The zero of the black curve near 1150 K isn't where the two approximations agree on the state of the alloy, as you took it to be. They agree there on one number, the count of unlike-neighbour bonds, while one describes an ordered crystal and the other a disordered one. To see this, go straight up and down from that zero to the coloured curves.

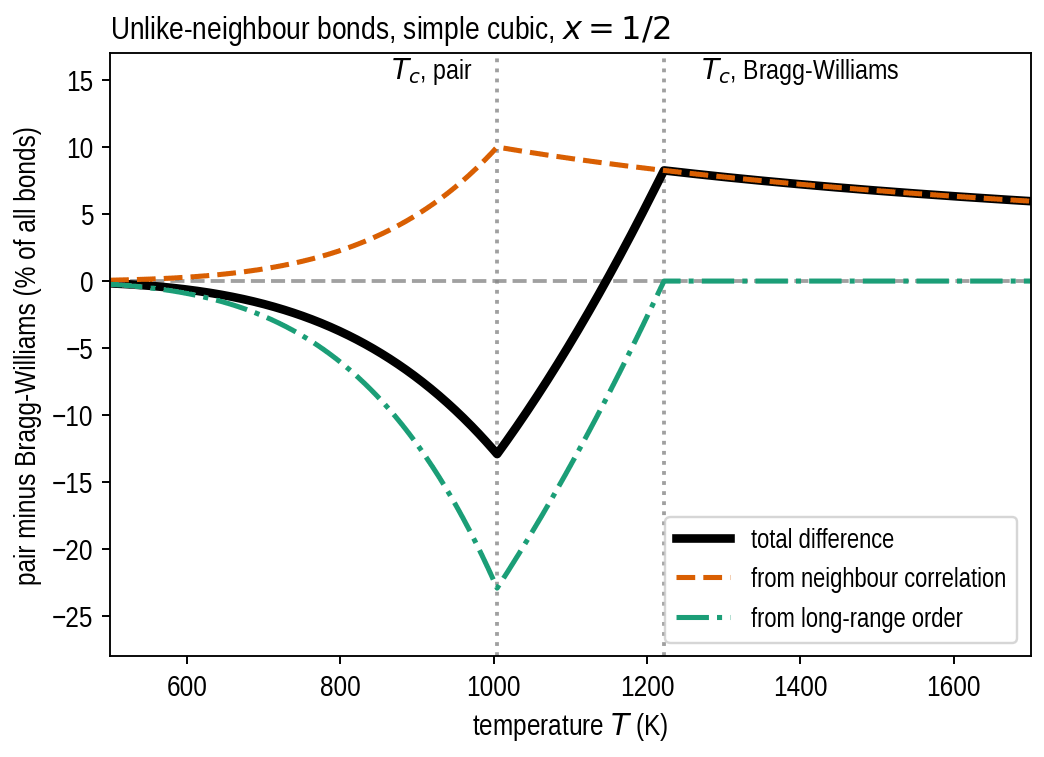

At the crossing, orange is at about +9 and teal at about −9. Neither contribution is small; they cancel.

The dotted lines tell you why. The crossing lies between the two transition temperatures, so the pair approximation has already lost its long-range order, while Bragg-Williams still has some. You can even read off how much. Let $\eta$ be the long-range order parameter, 1 for perfect order and 0 for none. Bragg-Williams fills the sites of each sublattice independently, so its unlike-bond share is $50(1+\eta^2)$ %. With no long-range order on the pair side, teal in this window is simply $-50\,\eta^2$, hence

$$\eta \approx \sqrt{9/50} \approx 0.42 .$$

So Bragg-Williams gets its extra unlike bonds from a surviving sublattice pattern. The pair approximation gets the same number from short-range order: atoms still prefer unlike neighbours, but no pattern persists across the crystal.

**Does the agreement at least extend to the thermodynamics?** To the energy, yes, but only at that point. In this model alloy each unlike bond lowers the energy by 35.1 meV, and there are three bonds per site, so equal bond counts mean equal energies. The heat capacity depends on the slope, and black is steep there. Between the dotted lines it climbs by about 21 % of all bonds in 217 K, so the mean configurational heat capacities differ by

$$\frac{0.21\times 3\times 35.1\ \text{meV}}{217\ \text{K}} \approx 0.10\ \text{meV/K} \approx 1.2\,k_B$$

per site, with Bragg-Williams the larger.

**Which description should you trust at the crossing?** The figure can't say, because it only compares two approximations with each other. But this is the simple cubic Ising model in alloy form, and its transition is known accurately from simulation: about 0.752 of the Bragg-Williams value, here roughly 920 K. At 1150 K the model is therefore disordered. The pair approximation has the right kind of state, although its own transition temperature is still too high.

If you want a quantity that separates the two at the crossing, use the superlattice reflections rather than the energy. Their intensity scales as $\eta^2$: Bragg-Williams predicts about 18 % of the fully ordered value, the pair approximation no sharp peak at all, only diffuse scattering from the short-range order.